\section*{Adsorbate resistivity and electronic friction}

An adsorbate that slides along a metal surface is slowed by the conduction electrons, and a current that flows past a fixed adsorbate loses momentum to it. We show that one coefficient governs both effects. For a film of thickness $d$ and carrier density $n$ with $N_a$ adsorbates per unit area, each of mass $M$ and with electronic friction rate $\eta$ parallel to the surface, the premises below give the resistivity increase $\Delta\rho=N_aM\eta/(n^2e^2d)$.

\subsection*{1. Premises and conventions}

We use SI units and write the carrier charge as $-e$, with $e>0$. The film fills $0<z<d$ and is unbounded in $x$ and $y$. A weak, steady, uniform field $E$ points along $x$, and all responses are taken to first order in $E$. The drift velocity averaged over the thickness is $\bar v$. The mean current density is $j=-ne\bar v$, and the resistivity of the film is defined by $\rho=E/j$.

\begin{description}
\item[P1. Free carriers.] The carriers are independent and form a degenerate gas of uniform density $n$, with two spin states and energy $\varepsilon=\hbar^2k^2/2m$. The Fermi wave number is $k_F=(3\pi^2n)^{1/3}$ and the Fermi velocity is $v_F=\hbar k_F/m$. We take $k_Fd\gg1$ and describe the occupied states by a Fermi sphere. The term \emph{effective carrier density} means the parameter $n$ of this gas.

\item[P2. Clean film.] The confining potential $U_0(z)$ is independent of $x$ and $y$, so both clean faces conserve parallel momentum. The lattice, with its phonons and bulk defects, relaxes the carrier distribution towards equilibrium at rest with a single time $\tau$. The mean free path is $\ell=v_F\tau$, and $k_F\ell\gg1$.

\item[P3. Adsorbates.] The adsorbates sit on the face $z=0$ and are bound to the lattice, so their mean velocity is zero. Each acts on the carriers through a potential $U(\mathbf r-\mathbf R)$ that moves rigidly with its position $\mathbf R$ and is symmetric about the surface normal. The range of $U$ is short compared with $\ell$, and lattice relaxation is left out during a single collision. Adsorption leaves $n$, $m$, $d$ and $\tau$ unchanged.

\item[P4. Linear friction.] An adsorbate that moves along the surface with a velocity $V$, where $|V|\ll v_F$, through a carrier gas at rest feels a mean force proportional to $V$.

\item[P5. Additivity.] The adsorbates together take up momentum at the sum of the rates at which they would take it up singly.

\item[P6. Uniform drift.] The carriers that arrive at the adsorbates are distributed as a Fermi sphere displaced by the mean drift velocity $\bar v$.
\end{description}

The friction rate $\eta$ is defined by writing the force of P4 as
\begin{equation}
F=-M\eta V .
\label{eq:friction}
\end{equation}
By the symmetry in P3, $\eta$ has the same value for all directions in the surface plane. Under this force the velocity of an unbound adsorbate decays as $e^{-\eta t}$. If the same force acts on an adsorbate in a harmonic well of frequency $\omega>\eta/2$, its displacement $X$ obeys $\ddot X+\eta\dot X+\omega^2X=0$, with solutions
\begin{equation}
X=X_0\,e^{-\eta t/2}\cos(\Omega t+\delta),\qquad \Omega^2=\omega^2-\frac{\eta^2}{4}.
\end{equation}
In our convention $1/\eta$ is therefore the decay time of the squared amplitude of a vibration parallel to the surface.

\subsection*{2. The force depends on the relative velocity}

Equation~\eqref{eq:friction} describes a moving adsorbate in a gas at rest, whereas the resistivity involves a resting adsorbate in a moving gas. A Galilean transformation connects the two cases. For an adsorbate moving along $x$ with constant velocity $V$, each carrier obeys
\begin{equation}
i\hbar\,\partial_t\psi=\Big[-\frac{\hbar^2}{2m}\nabla^2+U_0(z)+U(x-Vt,y,z)\Big]\psi .
\label{eq:moving}
\end{equation}
Introduce $x'=x-Vt$ and write
\begin{equation}
\psi=e^{i\chi}\,\phi(x',y,z,t),\qquad \hbar\chi=mVx-\tfrac12mV^2t .
\end{equation}
The product and chain rules give
\begin{align}
i\hbar\,\partial_t\psi&=e^{i\chi}\Big[i\hbar\,\partial_t-i\hbar V\partial_{x'}+\tfrac12mV^2\Big]\phi ,\\
-\frac{\hbar^2}{2m}\partial_x^2\psi&=e^{i\chi}\Big[-\frac{\hbar^2}{2m}\partial_{x'}^2-i\hbar V\partial_{x'}+\tfrac12mV^2\Big]\phi .
\end{align}
The last two terms in each bracket are the same, so they cancel between the two sides of Eq.~\eqref{eq:moving}. The potential $U_0(z)$ is unaffected by the shift along $x$, and we are left with
\begin{equation}
i\hbar\,\partial_t\phi=\Big[-\frac{\hbar^2}{2m}\nabla'^2+U_0(z)+U(x',y,z)\Big]\phi ,
\end{equation}
which is the equation for an adsorbate at rest. The cancellation uses the parabolic dispersion of P1, and the invariance of $U_0$ requires the motion to be parallel to the surface.

The momentum transforms according to
\begin{equation}
-i\hbar\,\partial_x\psi=e^{i\chi}\big(-i\hbar\,\partial_{x'}+mV\big)\phi .
\end{equation}
Every incoming carrier thus has a momentum smaller by $mV$ in the frame of the adsorbate. A Fermi sphere that drifts with velocity $\bar v$ in the laboratory drifts with velocity $\bar v-V$ in that frame.

The force on the adsorbate is minus the derivative of the interaction energy with respect to its position, at fixed carrier state. It equals $\int|\psi|^2\,\partial_xU\,d^3r$, summed over the occupied states. Since $|\psi|^2=|\phi|^2$, the force is the same in both frames. Regarded as a function of the two velocities, it therefore satisfies
\begin{equation}
F(\bar v,V)=F(\bar v-V,0)=F(0,V-\bar v).
\end{equation}
The last member is the force on an adsorbate that moves through a gas at rest, which is given by Eq.~\eqref{eq:friction}. Hence
\begin{equation}
F(\bar v,V)=M\eta\,(\bar v-V).
\label{eq:relative}
\end{equation}
This expression is linear in $V$, and the mean of $V$ vanishes by P3. The mean force on a bound adsorbate is thus $M\eta\bar v$, and the binding passes it on to the lattice.

By Ehrenfest's theorem the $x$ momentum of a carrier changes at the rate $-\int|\psi|^2\,\partial_xU\,d^3r$, with no contribution from $U_0$. The carrier gas therefore feels the opposite force, $-M\eta\bar v$, from each adsorbate.

\subsection*{3. Many adsorbates}

By P5 and P6 the force that all adsorbates exert on the carriers, per unit area of film, is
\begin{equation}
\mathcal F_a=-N_aM\eta\,\bar v .
\label{eq:surface}
\end{equation}

A sufficient condition for P5 is weak scattering by randomly placed adsorbates. Place $\mathcal N$ adsorbates at lateral positions $\mathbf R_i$ on a surface with periodic boundary conditions. Between two states of the clean film whose parallel wave vectors differ by $\mathbf Q$, the matrix element of the total potential is that of one adsorbate at the origin multiplied by $\sum_ie^{-i\mathbf Q\cdot\mathbf R_i}$. In lowest order, Fermi's golden rule then gives the transition rate for one adsorbate multiplied by
\begin{equation}
\Big|\sum_ie^{-i\mathbf Q\cdot\mathbf R_i}\Big|^2=\mathcal N+\sum_{i\ne i'}e^{-i\mathbf Q\cdot(\mathbf R_i-\mathbf R_{i'})} .
\end{equation}
If the positions are independent and uniformly distributed, each cross term averages to zero for $\mathbf Q\ne0$. Transitions with $\mathbf Q=0$ transfer no parallel momentum. The averaged rate of momentum transfer is therefore $\mathcal N$ times that of one adsorbate, as P5 states.

\subsection*{4. Momentum balance}

A unit area of film contains $nd$ carriers, whose total $x$ momentum is $P=ndm\bar v$. Three forces change $P$. The field supplies $-nedE$. The lattice supplies $-P/\tau$, by P2. The adsorbates supply the force of Eq.~\eqref{eq:surface}. The clean faces supply none, because they conserve parallel momentum. Adding the contributions gives
\begin{equation}
\frac{dP}{dt}=-nedE-\frac{ndm\bar v}{\tau}-N_aM\eta\,\bar v .
\label{eq:balance}
\end{equation}
In the steady state $dP/dt=0$. Dividing by $nd$ and solving for the drift velocity, we find
\begin{equation}
\bar v=-\frac{eE}{m/\tau+N_aM\eta/(nd)} .
\end{equation}
With $j=-ne\bar v$ the resistivity becomes
\begin{equation}
\rho=\frac{E}{j}=\frac{1}{ne^2}\Big(\frac m\tau+\frac{N_aM\eta}{nd}\Big).
\end{equation}
Setting $N_a=0$ gives the Drude resistivity of the clean film, $\rho_0=m/(ne^2\tau)$. The remainder, $\Delta\rho=\rho-\rho_0$, is the adsorbate resistivity:
\begin{equation}
\boxed{\;\Delta\rho=\frac{N_aM\eta}{n^2e^2d}\;}
\label{eq:result}
\end{equation}
Its range of validity is that of P1 to P6. One factor $ne$ converts the force per volume into a field, and the other converts the drift velocity into a current density. The factor $1/d$ arises because a force that acts per unit area is shared by the carriers of the whole thickness. At given $n$ and $\eta$, neither $m$ nor $\tau$ appears.

\subsection*{5. Consequences}

\paragraph{Dissipation.} At fixed current density, the adsorbates raise the Joule power per unit area by
\begin{equation}
\Delta\rho\,j^2d=N_aM\eta\,\bar v^2 .
\end{equation}
By Eq.~\eqref{eq:friction}, the right side is also the power needed to drag the same adsorbates with velocity $-\bar v$ through a gas at rest.

\paragraph{Friction from resistance.} The sheet resistance is $R_s=\rho/d$, so its increase $\Delta R_s=\Delta\rho/d$ scales as $1/d^2$ at fixed $N_a$, $n$ and $\eta$. Differentiating Eq.~\eqref{eq:result} with respect to the coverage gives
\begin{equation}
\eta=\frac{n^2e^2d}{M}\,\frac{\partial\rho}{\partial N_a}=\frac{n^2e^2d^2}{M}\,\frac{\partial R_s}{\partial N_a}.
\label{eq:inverse}
\end{equation}
For known $d$ and $M$, the slope of resistance against coverage fixes the combination $\eta/n^2$. A friction rate obtained from that slope is proportional to the square of the carrier density adopted.

\paragraph{Adsorbate mass.} Equation~\eqref{eq:moving} does not contain $M$, so the force coefficient $M\eta$ is set by the potentials and the carrier gas. Two isotopic species with the same potential $U$ give the same $\Delta\rho$, and their friction rates are inversely proportional to their masses.

\paragraph{Wind force.} The mean force $M\eta\bar v$ that the carriers exert on an adsorbate points along their drift. Writing it as $Z_we E$ and inserting $\bar v=-E/(ne\rho)$ defines the wind valence
\begin{equation}
Z_w=-\frac{M\eta}{ne^2\rho}=-\frac{nd}{N_a}\,\frac{\Delta\rho}{\rho}.
\label{eq:wind}
\end{equation}

\subsection*{6. Friction of a diffusely scattering patch}

We now choose a definite scatterer, for which both $\eta$ and $\rho$ can be calculated separately. Let each adsorbate occupy a patch of area $\sigma$ on the face $z=0$. Carriers that strike a patch are re-emitted with the equilibrium distribution in the rest frame of the patch, and so carry away no mean parallel momentum. Elsewhere the reflection is specular. The patches do not overlap, and they cover the fraction $q=N_a\sigma\le1$ of the face.

Let $\mathbf v=\hbar\mathbf k/m$ be the velocity of a carrier and $\mu=v_z/v_F$ its direction cosine on the Fermi surface. We write the distribution as the Fermi function $f_0$ plus a small correction,
\begin{equation}
f=f_0(\varepsilon)+\delta f,\qquad \delta f=\Big(-\frac{\partial f_0}{\partial\varepsilon}\Big)\,mv_x\,u(z,\mu).
\label{eq:ansatz}
\end{equation}
A sphere displaced by $\bar v$ has $f=f_0(\varepsilon-mv_x\bar v)$ to first order, which corresponds to $u=\bar v$. The function $u$ is thus the drift velocity of the carriers at height $z$ that travel in the direction $\mu$.

In the degenerate gas, $-\partial f_0/\partial\varepsilon$ is a delta function at the Fermi energy. The density of states there is $mk_F/(\pi^2\hbar^2)=3n/(mv_F^2)$. The azimuthal average of $v_x^2$ is $v_F^2(1-\mu^2)/2$, and the average over the polar angle is $\frac12\int_{-1}^1d\mu$. For any function $g(\mu)$ these factors combine to give
\begin{equation}
\int\frac{2\,d^3k}{(2\pi)^3}\,v_x\,g\,\delta f=\frac{3n}{4}\int_{-1}^{1}(1-\mu^2)\,g\,u\,d\mu .
\label{eq:moment}
\end{equation}
With $g=1$ this is the particle current along $x$, and its average over the thickness yields
\begin{equation}
\bar v=\frac{3}{4d}\int_0^d dz\int_{-1}^1(1-\mu^2)\,u(z,\mu)\,d\mu .
\label{eq:mean}
\end{equation}
With $g=mv_F|\mu|$ for $\mu<0$ and $g=0$ otherwise, Eq.~\eqref{eq:moment} gives the $x$ momentum that arrives at the face $z=0$ per unit area and time:
\begin{equation}
\Pi=\frac34\,nmv_F\int_0^1\mu(1-\mu^2)\,u(0,-\mu)\,d\mu .
\label{eq:flux}
\end{equation}
For a uniform drift $u=\bar v$ we use $\int_0^1\mu(1-\mu^2)\,d\mu=\frac14$ and obtain $\Pi=\frac{3}{16}nmv_F\bar v$. A resting patch absorbs momentum at the rate $\sigma\Pi$, and comparison with Eq.~\eqref{eq:relative} gives
\begin{equation}
M\eta=\frac{3}{16}\,nmv_F\,\sigma .
\label{eq:patch}
\end{equation}
Inserting this into Eq.~\eqref{eq:result} and using $\rho_0\ell=mv_F/(ne^2)$, we find the relative increase
\begin{equation}
\xi\equiv\frac{\Delta\rho}{\rho_0}=\frac{3}{16}\,\frac{q\,\ell}{d}.
\label{eq:xi}
\end{equation}

\subsection*{7. The patch model without the premise of uniform drift}

We next drop P6 and calculate the drift profile. In the relaxation-time form of P2, the linearised steady Boltzmann equation is
\begin{equation}
v_z\,\frac{\partial\,\delta f}{\partial z}-eEv_x\frac{\partial f_0}{\partial\varepsilon}=-\frac{\delta f}{\tau}.
\end{equation}
Substituting Eq.~\eqref{eq:ansatz} and cancelling the common factor gives
\begin{equation}
\ell\mu\,\frac{\partial u}{\partial z}+u=v_0,\qquad v_0=-\frac{eE\tau}{m},
\label{eq:boltzmann}
\end{equation}
where $v_0$ is the drift velocity of the clean film. From here on $\mu>0$, and the two directions of travel are written as $\pm\mu$. The face $z=d$ is specular. At $z=0$ we average over the patch positions, so that each arriving carrier is scattered diffusely with probability $q$. The boundary conditions are then
\begin{equation}
u(d,-\mu)=u(d,\mu),\qquad u(0,\mu)=(1-q)\,u(0,-\mu).
\end{equation}
The solutions of Eq.~\eqref{eq:boltzmann} that meet the first condition are
\begin{align}
u(z,\mu)&=v_0\big[1-C\,e^{-z/(\ell\mu)}\big],\\
u(z,-\mu)&=v_0\big[1-C\,e^{-(2d-z)/(\ell\mu)}\big].
\end{align}
With $w=e^{-2d/(\ell\mu)}$, the second condition reads $1-C=(1-q)(1-Cw)$, so that
\begin{equation}
C=\frac{q}{1-(1-q)w}.
\end{equation}
The carriers arriving at the covered face therefore drift with the velocity
\begin{equation}
u(0,-\mu)=v_0A(\mu),\qquad A=1-Cw=\Big(1+\frac{qw}{1-w}\Big)^{-1}.
\label{eq:arrival}
\end{equation}
Integrating the two solutions over the thickness and using $C(1-w)=qA$ gives
\begin{equation}
\frac1d\int_0^d\big[u(z,\mu)+u(z,-\mu)\big]\,dz=v_0\Big[2-\frac{q\ell\mu}{d}\,A(\mu)\Big].
\end{equation}
Equation~\eqref{eq:mean} then becomes
\begin{equation}
\bar v=v_0\,(1-\xi S),\qquad S=4\int_0^1\mu(1-\mu^2)\,A(\mu)\,d\mu .
\label{eq:S}
\end{equation}
At fixed field the resistivity is inversely proportional to $\bar v$, so $\rho=\rho_0/(1-\xi S)$. The increase that follows from the Boltzmann equation is
\begin{equation}
\Delta\rho_B=\rho_0\,\frac{\xi S}{1-\xi S}=\Delta\rho\;\frac{S}{1-\xi S},
\label{eq:full}
\end{equation}
where $\Delta\rho$ is the value from Eq.~\eqref{eq:result}. By Eqs.~\eqref{eq:flux} and \eqref{eq:arrival}, the adsorbates take up momentum as if the gas drifted at $Sv_0$. The factor $S/(1-\xi S)$ is the ratio of this velocity to $\bar v$, and P6 amounts to setting it equal to one.

To bound the difference, note that $w\le e^{-2d/\ell}$ for $0<\mu\le1$. Hence
\begin{equation}
\frac{1}{1+b}\le A\le1,\qquad b=\frac{q}{e^{2d/\ell}-1}.
\end{equation}
The weight $4\mu(1-\mu^2)$ is non-negative and integrates to one, so $S$ lies between the same limits. Equation~\eqref{eq:full} gives $\Delta\rho/\Delta\rho_B=1/S-\xi$, and therefore
\begin{equation}
-\xi\le\frac{\Delta\rho}{\Delta\rho_B}-1\le b-\xi .
\label{eq:interval}
\end{equation}
Since $e^{2d/\ell}-1\ge2d/\ell$, we have $b\le q\ell/(2d)$, and Eq.~\eqref{eq:xi} shows that $\xi$ obeys the same bound. It follows that
\begin{equation}
\Big|\frac{\Delta\rho}{\Delta\rho_B}-1\Big|\le\frac{q\,\ell}{2d}.
\label{eq:bound}
\end{equation}
The right side vanishes as $N_a\to0$ at any fixed $\ell/d$. In the patch model, Eq.~\eqref{eq:result} thus gives the initial slope of resistivity against coverage without P6, whether the film is thicker or thinner than the mean free path.

\subsection*{8. Numerical illustration: CO on a nickel film}

We represent CO on a Ni film of thickness $d=40$~nm by the free-carrier model above. The molecular mass is $M=28$~amu and the coverage is $N_a=0.5\ \mathrm{nm}^{-2}$. We assume an effective carrier density $n=50\ \mathrm{nm}^{-3}$, a carrier mass equal to the free-electron mass, and a clean-film resistivity $\rho_0=100\ \Omega\,\mathrm{nm}$, where $1\ \Omega\,\mathrm{nm}=1\ \mathrm{n}\Omega\,\mathrm m$. We also assume a friction rate $\eta=50\ \mathrm{ns}^{-1}$, which corresponds to $1/\eta=20$~ps. The results below belong to the model with these assumed parameters, and are not measured properties of CO or nickel.

The carrier gas has $k_F=11.4\ \mathrm{nm}^{-1}$ and $v_F=1.32$~nm/fs. The clean resistivity fixes $\tau=m/(ne^2\rho_0)=7.10$~fs and $\ell=9.36$~nm. The products $k_Fd=456$ and $k_F\ell=107$ are both large compared with one, as P1 and P2 require.

Equation~\eqref{eq:result} gives
\begin{equation}
\Delta\rho=\frac{N_aM\eta}{n^2e^2d}=0.453\ \Omega\,\mathrm{nm},\qquad \frac{\Delta\rho}{\rho_0}=0.453\,\% .
\end{equation}
The sheet resistance rises from $2.50\ \Omega$ by $\Delta R_s=0.0113\ \Omega$, and Eq.~\eqref{eq:wind} gives the wind valence $Z_w=-18.0$. If the same resistance change were analysed with twice the carrier density, Eq.~\eqref{eq:inverse} would return $\eta=200\ \mathrm{ns}^{-1}$, four times the assumed rate.

By Eq.~\eqref{eq:patch}, the assumed friction is that of a patch of area $\sigma=0.206\ \mathrm{nm}^2$. Its width $\sqrt\sigma$ is less than a tenth of $\ell$, in line with P3, and the patches cover the fraction $q=0.103$ of the face. Equation~\eqref{eq:bound} then limits the relative error due to P6 to $1.21\,\%$. Evaluating the integral in Eq.~\eqref{eq:S} and inserting it into Eq.~\eqref{eq:full} gives
\begin{equation}
\Delta\rho_B=0.455\ \Omega\,\mathrm{nm},\qquad \frac{\Delta\rho}{\Delta\rho_B}-1=-0.453\,\% .
\end{equation}
Here $b$ is less than a hundredth of $\xi$, so Eq.~\eqref{eq:interval} confines the deviation to a narrow interval just above $-\xi$. For this model film, the momentum balance reproduces the Boltzmann value of the adsorbate resistivity to better than one per cent.

The plot below compares $\Delta\rho$ from Eq.~\eqref{eq:result} with the Boltzmann value $\Delta\rho_B$ up to almost complete coverage by patches, for thicknesses of 40, 10 and 4~nm, with $n$, $\rho_0$ and $M\eta$ held at the values above. The two results have the same initial slope whether the film is thicker or thinner than $\ell=9.36$~nm. At higher coverage $\Delta\rho_B$ bends above the straight line of the momentum balance, and the gap is widest for the thinnest film.

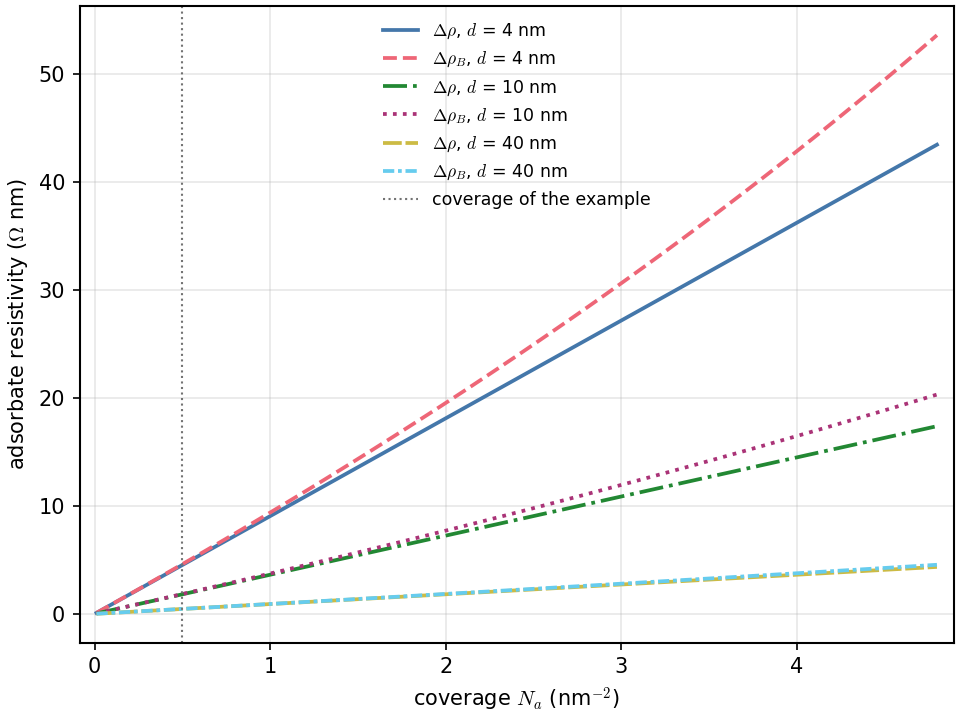

